\section{Spectral criterion for thermal runaway of a multi-block chip}

\subsection{Model and statement}

A chip or a stack of chips is divided into $N$ blocks, each with a uniform temperature $T_i$ and a constant heat capacity $C_i>0$. Blocks $i$ and $j$ are joined by a thermal conductance $g_{ij}=g_{ji}\ge 0$, and block $i$ is joined by a conductance $g_{i0}\ge 0$ to an ambient held at the temperature $T_a$. The conductances are taken to be independent of temperature. Supply voltage and switching activity are held fixed, and the power $P_i$ dissipated in block $i$ is taken to be a continuously differentiable function of that block's own temperature. With $T$ and $P$ the columns of temperatures and powers, and $\mathbf{1}$ a column of ones, the energy balance is
\begin{equation}
C\,\frac{dT}{dt}=P(T)-G\,(T-T_a\mathbf{1}).
\label{eq:balance}
\end{equation}
Here $C=\mathrm{diag}(C_i)$, and the conductance matrix has the entries $G_{ij}=-g_{ij}$ for $i\ne j$ and $G_{ii}=g_{i0}+\sum_{j\ne i}g_{ij}$. For any real column $x$,
\begin{equation}
x^{\mathsf T}Gx=\sum_i g_{i0}\,x_i^2+\sum_{i<j}g_{ij}\,(x_i-x_j)^2 .
\label{eq:form}
\end{equation}
We require every block to be connected to the ambient through some chain of nonzero conductances. The right side of \eqref{eq:form} is then positive for $x\ne0$, so $G$ is symmetric and positive definite. In the two derivations $G$ may be any real matrix with these two properties.

Let $T^*$ be an equilibrium, that is, a solution of $P(T^*)=G(T^*-T_a\mathbf{1})$. The temperature dependence of the power is attributed to leakage, and the leakage slopes at the equilibrium are taken to be nonnegative:
\begin{equation}
D=\mathrm{diag}(d_i),\qquad d_i=\left.\frac{dP_i}{dT_i}\right|_{T_i^*}\ge 0 .
\end{equation}
To first order the deviation $\theta=T-T^*$ obeys
\begin{equation}
C\dot\theta=-(G-D)\,\theta ,
\label{eq:linear}
\end{equation}
where a dot denotes the time derivative. We call the equilibrium \emph{linearly stable} if every solution of \eqref{eq:linear} tends to zero as $t\to\infty$. A deviation that stays constant therefore counts against stability.

The spectral radius of a matrix is the largest modulus of its eigenvalues. The result to be derived is that, for any positive heat capacities, the equilibrium is linearly stable if and only if
\begin{equation}
\rho<1,\qquad \rho=\text{spectral radius of }G^{-1}D .
\label{eq:criterion}
\end{equation}
Both $G$ and $D$ have the unit W/K, so $\rho$ is a pure number.

Both derivations also bound the rates of growth or decay in terms of the time constants $\tau_k$ of the network without feedback, defined as the eigenvalues of $G^{-1}C$. Let $G^{1/2}$ be the symmetric positive definite square root of $G$. The matrix $G^{-1}C$ is similar to the symmetric positive definite matrix $G^{-1/2}CG^{-1/2}$, so the $\tau_k$ are real and positive. The largest is written $\tau_{\max}$ and the smallest $\tau_{\min}$.

\subsection{First derivation: Lyapunov functions}

The first derivation follows two quadratic forms along the solutions of \eqref{eq:linear} in the time domain.

\paragraph{The spectral radius as a maximum.}
Define the symmetric matrix $S=G^{-1/2}DG^{-1/2}$. Since $G^{-1}D=G^{-1/2}SG^{1/2}$, the matrices $G^{-1}D$ and $S$ have the same eigenvalues, and these are real. Since $d_i\ge0$, the matrix $S$ is positive semidefinite, so none of the eigenvalues is negative and the largest equals $\rho$. By Rayleigh's principle the largest eigenvalue of $S$ is the maximum of $y^{\mathsf T}Sy/y^{\mathsf T}y$ over real $y\ne0$. The substitution $y=G^{1/2}\theta$ gives
\begin{equation}
\rho=\max_{\theta\ne0}\frac{\theta^{\mathsf T}D\theta}{\theta^{\mathsf T}G\theta}.
\label{eq:rayleigh}
\end{equation}
The maximum is reached at a temperature pattern $v$ that satisfies $Dv=\rho\,Gv$. It follows that
\begin{equation}
\theta^{\mathsf T}(G-D)\theta\ \ge\ (1-\rho)\,\theta^{\mathsf T}G\theta ,
\label{eq:static}
\end{equation}
with equality for $\theta=v$. Hence $G-D$ is positive definite if and only if $\rho<1$. The same use of Rayleigh's principle, with $C$ in place of $D$, gives
\begin{equation}
\theta^{\mathsf T}C\theta\ \le\ \tau_{\max}\,\theta^{\mathsf T}G\theta .
\label{eq:cap}
\end{equation}

\paragraph{Two forms and their derivatives.}
Introduce
\begin{equation}
V=\tfrac12\,\theta^{\mathsf T}C\theta,\qquad
F=\tfrac12\,\theta^{\mathsf T}(G-D)\theta .
\end{equation}
Because all $C_i$ are positive, $V$ measures the size of the deviation: $V\to0$ is equivalent to $\theta\to0$. Differentiating, and using the symmetry of $C$ and of $G-D$ together with \eqref{eq:linear}, we find
\begin{equation}
\dot V=\theta^{\mathsf T}C\dot\theta=-2F,\qquad
\dot F=\dot\theta^{\mathsf T}(G-D)\theta=-\dot\theta^{\mathsf T}C\dot\theta .
\label{eq:rates}
\end{equation}

\paragraph{Decay for $\rho<1$.}
Combining \eqref{eq:rates} with \eqref{eq:static} and then with \eqref{eq:cap} gives
\begin{equation}
\dot V\ \le\ -(1-\rho)\,\theta^{\mathsf T}G\theta\ \le\ -\frac{2(1-\rho)}{\tau_{\max}}\,V .
\end{equation}
The product of $V$ and $\exp[2(1-\rho)t/\tau_{\max}]$ therefore cannot increase, and for $t\ge0$
\begin{equation}
V(t)\ \le\ V(0)\,\exp\!\left[-\frac{2(1-\rho)\,t}{\tau_{\max}}\right].
\label{eq:decay}
\end{equation}
Every solution tends to zero, so $\rho<1$ is sufficient for linear stability.

\paragraph{No decay for $\rho\ge1$.}
A solution of the linear system \eqref{eq:linear} that starts away from zero does not reach zero in a finite time, so the quotient $Q=F/V$ is defined along it. From \eqref{eq:rates}, with $F=-\tfrac12\theta^{\mathsf T}C\dot\theta$,
\begin{equation}
\dot Q=\frac{\dot FV-F\dot V}{V^2}
=-\frac{(\theta^{\mathsf T}C\theta)(\dot\theta^{\mathsf T}C\dot\theta)-(\theta^{\mathsf T}C\dot\theta)^2}{2V^2}\ \le\ 0 .
\label{eq:quotient}
\end{equation}
The last step is the Cauchy--Schwarz inequality for the scalar product $x^{\mathsf T}Cy$. Thus $Q(t)\le Q(0)$ for $t\ge0$, and
\begin{equation}
\dot V=-2QV\ \ge\ -2Q(0)\,V .
\end{equation}
Now choose the initial deviation $\theta(0)=v$. Equality holds in \eqref{eq:static}, so $Q(0)=(1-\rho)/\tau_v$, where $\tau_v=v^{\mathsf T}Cv/v^{\mathsf T}Gv$ is a positive time. Integration gives
\begin{equation}
V(t)\ \ge\ V(0)\,\exp\!\left[\frac{2(\rho-1)\,t}{\tau_v}\right].
\label{eq:growth}
\end{equation}
For $\rho>1$ this solution grows at least exponentially. For $\rho=1$ we have $(G-D)v=0$, and $\theta=v$ is a constant solution. In neither case does the deviation tend to zero, so $\rho<1$ is also necessary.

The heat capacities enter the exponents of \eqref{eq:decay} and \eqref{eq:growth} through the positive times $\tau_{\max}$ and $\tau_v$, which cannot change the sign of either exponent. This completes the first proof of \eqref{eq:criterion}.

\subsection{Second derivation: the feedback loop in the complex plane}

The second derivation treats the network as a linear system driven by its own leakage and locates the complex frequencies at which the loop sustains itself. Equation \eqref{eq:linear} has a nonzero solution proportional to $e^{st}$ when $s$ is a root of
\begin{equation}
\Delta(s)=\det(G+sC-D)=0 .
\label{eq:char}
\end{equation}
Every solution of a linear system with constant coefficients is a sum of such exponentials multiplied by polynomials in $t$. Linear stability is therefore equivalent to the absence of roots in the closed half-plane $\mathrm{Re}\,s\ge0$.

\paragraph{The thermal impedance.}
Without feedback, a power perturbation $p\,e^{st}$ drives the temperature response $Z(s)\,p\,e^{st}$, where $Z(s)=(G+sC)^{-1}$ is the thermal impedance matrix. By the theorem on the simultaneous diagonalisation of two real symmetric matrices, one of them positive definite, there are $N$ real, linearly independent columns $\phi_k$ with
\begin{equation}
C\phi_k=\tau_k\,G\phi_k,\qquad \phi_k^{\mathsf T}G\phi_l=\delta_{kl}.
\end{equation}
The matrix $\Phi$ with these columns satisfies $\Phi^{\mathsf T}(G+sC)\Phi=\mathrm{diag}(1+s\tau_k)$. Inverting this relation gives
\begin{equation}
Z(s)=\sum_{k=1}^{N}\frac{\phi_k\phi_k^{\mathsf T}}{1+s\tau_k},\qquad Z(0)=G^{-1}.
\label{eq:impedance}
\end{equation}
For $\mathrm{Re}\,s\ge0$ each denominator obeys
\begin{equation}
|1+s\tau_k|^2=(1+\tau_k\,\mathrm{Re}\,s)^2+(\tau_k\,\mathrm{Im}\,s)^2\ \ge\ 1 ,
\label{eq:modulus}
\end{equation}
so $G+sC$ is invertible throughout that half-plane.

\paragraph{The loop matrix.}
Leakage converts a temperature deviation $\theta$ into the power $D\theta$, and the network converts this power into the temperature deviation $Z(s)D\theta$. Since $d_i\ge0$, the real matrix $D^{1/2}=\mathrm{diag}(\sqrt{d_i})$ exists, and one passage round the loop can be written in the symmetric form
\begin{equation}
L(s)=D^{1/2}Z(s)D^{1/2}=\sum_{k=1}^{N}\frac{w_kw_k^{\mathsf T}}{1+s\tau_k},\qquad w_k=D^{1/2}\phi_k .
\label{eq:loop}
\end{equation}
For square matrices $X$ and $Y$, the products $XY$ and $YX$ have the same characteristic polynomial. Taking $X=Z(s)D^{1/2}$ and $Y=D^{1/2}$ shows that $Z(s)D$ and $L(s)$ have the same eigenvalues. With $I$ the unit matrix, it follows that
\begin{equation}
\Delta(s)=\det(G+sC)\,\det[I-Z(s)D]=\det(G+sC)\,\det[I-L(s)] .
\label{eq:factor}
\end{equation}
The first factor has no zero for $\mathrm{Re}\,s\ge0$. A point of that half-plane is therefore a root of $\Delta$ if and only if $L(s)$ has the eigenvalue $1$ there.

At $s=0$ the loop matrix has the eigenvalues of $G^{-1}D$. By \eqref{eq:loop}, $L(0)$ is real, symmetric and positive semidefinite, so its largest eigenvalue is $\rho$.

\paragraph{No root for $\rho<1$.}
Suppose that a root $s$ has $\mathrm{Re}\,s\ge0$. Then there is a complex column $x$ with $L(s)x=x$ and $x^\dagger x=1$, where the dagger denotes the conjugate transpose. Multiplying by $x^\dagger$ and using the triangle inequality and \eqref{eq:modulus}, we obtain
\begin{equation}
1=\left|\sum_k\frac{|w_k^{\mathsf T}x|^2}{1+s\tau_k}\right|
\ \le\ \sum_k|w_k^{\mathsf T}x|^2=x^\dagger L(0)\,x\ \le\ \rho .
\label{eq:smallgain}
\end{equation}
A root in the closed right half-plane thus requires $\rho\ge1$. For $\rho<1$ there is none, and the equilibrium is linearly stable.

\paragraph{A real root for $\rho\ge1$.}
For real $s\ge0$ the matrix $L(s)$ is real and symmetric. Its largest eigenvalue $\ell(s)$ is continuous in $s$, because its entries are. Every denominator in \eqref{eq:loop} lies between $1+s\tau_{\min}$ and $1+s\tau_{\max}$. For a real unit column $x$, the number $x^{\mathsf T}L(s)x$ therefore lies between $x^{\mathsf T}L(0)x/(1+s\tau_{\max})$ and $x^{\mathsf T}L(0)x/(1+s\tau_{\min})$. Maximising over $x$ gives
\begin{equation}
\frac{\rho}{1+s\tau_{\max}}\ \le\ \ell(s)\ \le\ \frac{\rho}{1+s\tau_{\min}} .
\label{eq:sandwich}
\end{equation}
Thus $\ell$ starts at $\ell(0)=\rho$ and tends to zero as $s\to\infty$. If $\rho\ge1$, the intermediate value theorem provides a point $s_0\ge0$ with $\ell(s_0)=1$, and by \eqref{eq:factor} this point is a root of $\Delta$. Setting $\ell=1$ in \eqref{eq:sandwich} locates it:
\begin{equation}
\frac{\rho-1}{\tau_{\max}}\ \le\ s_0\ \le\ \frac{\rho-1}{\tau_{\min}} .
\label{eq:rootbounds}
\end{equation}
For $\rho>1$ there is a solution that grows as $e^{s_0t}$ without oscillation, and for $\rho=1$ there is a constant solution. The argument holds for any positive $\tau_k$, and hence for any positive heat capacities. This completes the second proof of \eqref{eq:criterion}.

\subsection{What each route assumes}

\paragraph{Premises common to both.}
Both routes use a finite number of blocks, constant conductances and capacities, a fixed ambient temperature and the linearisation about an equilibrium whose existence is presupposed. Lyapunov's theorem on stability in the first approximation carries the result over to the nonlinear balance \eqref{eq:balance}, since $P$ is continuously differentiable. For $\rho<1$, sufficiently small disturbances die out. For $\rho>1$ the equilibrium is unstable, and this instability is what we call thermal runaway. At $\rho=1$ the theorem gives no verdict. The slopes are evaluated at $T^*$, so $\rho$ belongs to one equilibrium and has to be computed anew for any other.

Both routes also use the symmetry of $G$: the first in \eqref{eq:rayleigh} and \eqref{eq:rates}, the second in \eqref{eq:impedance}. Positivity of $x^{\mathsf T}Gx$ cannot replace it. For a counterexample take a conductance $g>0$ and the matrices
\begin{equation}
G=g\begin{pmatrix}1&2\\-2&1\end{pmatrix},\qquad
D=g\begin{pmatrix}2&0\\0&0\end{pmatrix}.
\end{equation}
Here $x^{\mathsf T}Gx=g\,x^{\mathsf T}x$ is positive for $x\ne0$, and $G^{-1}D$ has the eigenvalues $2/5$ and $0$. The characteristic equation is
\begin{equation}
C_1C_2\,s^2+g\,(C_1-C_2)\,s+3g^2=0 .
\end{equation}
The product of its roots is positive, and their sum has the sign of $C_2-C_1$. The system is stable for $C_1>C_2$ and unstable for $C_1<C_2$, although $\rho=2/5$ in both cases.

\paragraph{The Lyapunov route.}
The first route needs the equation of motion in the form \eqref{eq:linear}, in which the power responds instantly to the temperature. It needs $C$ to be symmetric and positive definite and $D$ to be symmetric, but no step requires either to be diagonal. The sign of the slopes enters at one place, where the largest eigenvalue of $G^{-1}D$ is identified with the spectral radius. For slopes of either sign, the steps from \eqref{eq:rayleigh} to \eqref{eq:growth} remain valid when $\rho$ is replaced by the algebraically largest eigenvalue $\mu$ of $G^{-1}D$. The criterion then reads $\mu<1$. The distinction matters: a single block with $D=-2G$ has $\rho=2$ and $\mu=-2$, and it is stable because it obeys $C\dot\theta=-3G\theta$.

\paragraph{The feedback route.}
The second route needs nonnegative slopes from the outset, since it uses the real matrix $D^{1/2}$. Its premise about the network is the expansion \eqref{eq:impedance}, a sum of positive semidefinite matrices divided by $1+s\tau_k$ with $\tau_k>0$. The decisive matrix has the entries
\begin{equation}
L_{ij}(0)=\sqrt{d_id_j}\;(G^{-1})_{ij}.
\label{eq:entries}
\end{equation}
A block with zero slope contributes a zero row and a zero column. The steady self and mutual thermal resistances $(G^{-1})_{ij}$ among the blocks with positive slopes, together with those slopes, therefore suffice to determine $\rho$.

This route does not need an instant response of the power. Let the power perturbation $p$ follow the temperature with a common lag $\tau_p>0$:
\begin{equation}
C\dot\theta=-G\theta+p,\qquad \tau_p\,\dot p=D\theta-p .
\end{equation}
The characteristic equation becomes $\det[(1+s\tau_p)(G+sC)-D]=0$, so $L(s)$ is replaced by $L(s)/(1+s\tau_p)$. The extra factor has modulus at most $1$ for $\mathrm{Re}\,s\ge0$, which preserves \eqref{eq:smallgain}. For real $s\ge0$ it is positive and continuous and equals $1$ at $s=0$, which preserves the existence of the root $s_0\ge0$ for $\rho\ge1$. The criterion \eqref{eq:criterion} is unchanged. The first route does not cover this case as it stands, because $\dot V=\theta^{\mathsf T}p-\theta^{\mathsf T}G\theta$ can now be made positive by the choice of the initial $p$, whatever the value of $\rho$.

\subsection{A two-tier logic-on-logic stack}

Represent each of two bonded logic tiers by one block. Tier 1 is joined to the ambient through a heat sink of thermal resistance $R_s=1/g_s$. Tier 2 is joined to tier 1 through a bond layer of resistance $R_b=1/g_b$ and is otherwise insulated. Then
\begin{equation}
G=\begin{pmatrix}g_s+g_b&-g_b\\-g_b&g_b\end{pmatrix},\qquad
G^{-1}D=\begin{pmatrix}R_sd_1&R_sd_2\\R_sd_1&(R_s+R_b)\,d_2\end{pmatrix}.
\end{equation}
The diagonal entries $\gamma_1=R_sd_1$ and $\gamma_2=(R_s+R_b)d_2$ are the loop gains that each tier would have if the slope of the other were zero. The larger eigenvalue is
\begin{equation}
\rho=\frac{\gamma_1+\gamma_2}{2}+\sqrt{\frac{(\gamma_1-\gamma_2)^2}{4}+R_s^2\,d_1d_2}\;.
\label{eq:rhostack}
\end{equation}
When both slopes are positive, $\rho$ exceeds both $\gamma_1$ and $\gamma_2$.

By \eqref{eq:static}, $\rho<1$ is equivalent to the positive definiteness of $G-D$. Write the diagonal entries of $G-D$ as $a_1=g_s+g_b-d_1$ and $a_2=g_b-d_2$. Positive definiteness means $a_2>0$ and $a_1-g_b^2/a_2>0$, that is,
\begin{equation}
R_bd_2<1\qquad\text{and}\qquad R_s\left(d_1+\frac{d_2}{1-R_bd_2}\right)<1 .
\label{eq:twotier}
\end{equation}
The first condition makes tier 2 stable when tier 1 is held at a fixed temperature. In the second, the slope of tier 2 loads the heat sink after amplification by the factor $1/(1-R_bd_2)$. The larger root of the quadratic \eqref{eq:char} is
\begin{equation}
s_+=-\frac12\left(\frac{a_1}{C_1}+\frac{a_2}{C_2}\right)
+\sqrt{\frac14\left(\frac{a_1}{C_1}-\frac{a_2}{C_2}\right)^2+\frac{g_b^2}{C_1C_2}}\;.
\label{eq:splus}
\end{equation}

For a numerical model, assume that both tiers follow the law
\begin{equation}
P_i=P_0+P_L\,e^{(T_i-T_a)/T_L},\qquad d_i=\frac{P_L}{T_L}\,e^{(T_i^*-T_a)/T_L}.
\end{equation}
The assumed parameters are a switching power $P_0=60$ W, a leakage power at ambient temperature $P_L=8$ W, a temperature scale $T_L=40$ K, and the resistances $R_s=0.3$ K/W and $R_b=0.1$ K/W. The ambient is at $T_a=300$ K. All the numbers that follow belong to this model. Its equilibria satisfy
\begin{equation}
T_1^*=T_2^*-R_bP_2(T_2^*),\qquad
T_1^*-T_a=R_s\,[P_1(T_1^*)+P_2(T_2^*)] .
\end{equation}
Inserting the first relation into the second leaves one equation for $T_2^*$. Two of its solutions, labelled A and B, give the following values, with $\rho$ from \eqref{eq:rhostack}.
\begin{center}
\begin{tabular}{cccccccc}
\hline
 & $T_1^*$ (K) & $T_2^*$ (K) & $d_1$ (W/K) & $d_2$ (W/K) & $\gamma_1$ & $\gamma_2$ & $\rho$\\
\hline
A & 362.6 & 373.7 & 0.957 & 1.26 & 0.287 & 0.505 & 0.743 \\
B & 382.5 & 397.8 & 1.57 & 2.30 & 0.472 & 0.922 & 1.31 \\
\hline
\end{tabular}
\end{center}
Equilibrium A is stable and equilibrium B is unstable. At B both $\gamma_1$ and $\gamma_2$ are below $1$, so testing each tier separately is not sufficient for the stability of the stack.

For three assumed pairs of heat capacities, \eqref{eq:splus} gives the following roots.
\begin{center}
\begin{tabular}{cccc}
\hline
$C_1$ (J/K) & $C_2$ (J/K) & $s_+$ at A (s$^{-1}$) & $s_+$ at B (s$^{-1}$)\\
\hline
0.1 & 0.01 & $-8.24$ & $10.6$ \\
0.01 & 0.1 & $-6.18$ & $7.54$ \\
10 & 0.01 & $-0.0932$ & $0.123$ \\
\hline
\end{tabular}
\end{center}
For the first pair, $\tau_{\max}=33.1$ ms and $\tau_{\min}=0.907$ ms. At A, the bound \eqref{eq:decay} of the first route guarantees that $\sqrt V$ decays at a rate of at least $7.77$ s$^{-1}$, and the rate $-s_+$ meets this bound. At B, the condition $\ell(s_0)=1$ of the second route gives $s_0=10.6$ s$^{-1}$, which equals $s_+$ and lies between the limits $9.40$ s$^{-1}$ and $343$ s$^{-1}$ set by \eqref{eq:rootbounds}. From one pair of capacities to the next the magnitude of $s_+$ changes, while its sign remains that of $\rho-1$.

The plot below shows $s_+$ from \eqref{eq:splus} against $\rho$ for the three pairs of heat capacities, with the slowest root magnified by the factor given in the legend. The resistances are held at $R_s=0.3$ K/W and $R_b=0.1$ K/W, and $\rho$ is varied by multiplying both leakage slopes of equilibrium B by a common factor, so that B itself lies at $\rho=1.31$. The heat capacities set the steepness of each curve, but all three pass from decay to growth at the same point, $\rho=1$.

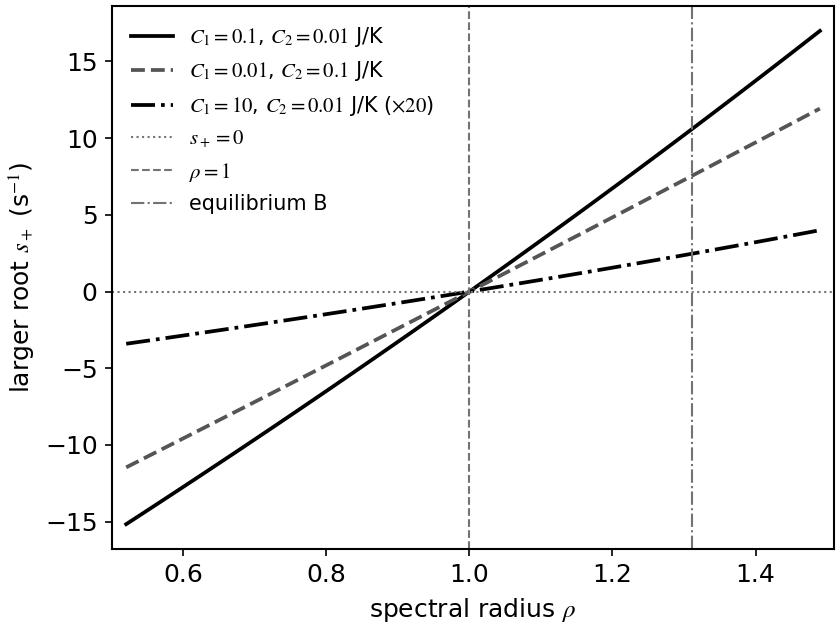

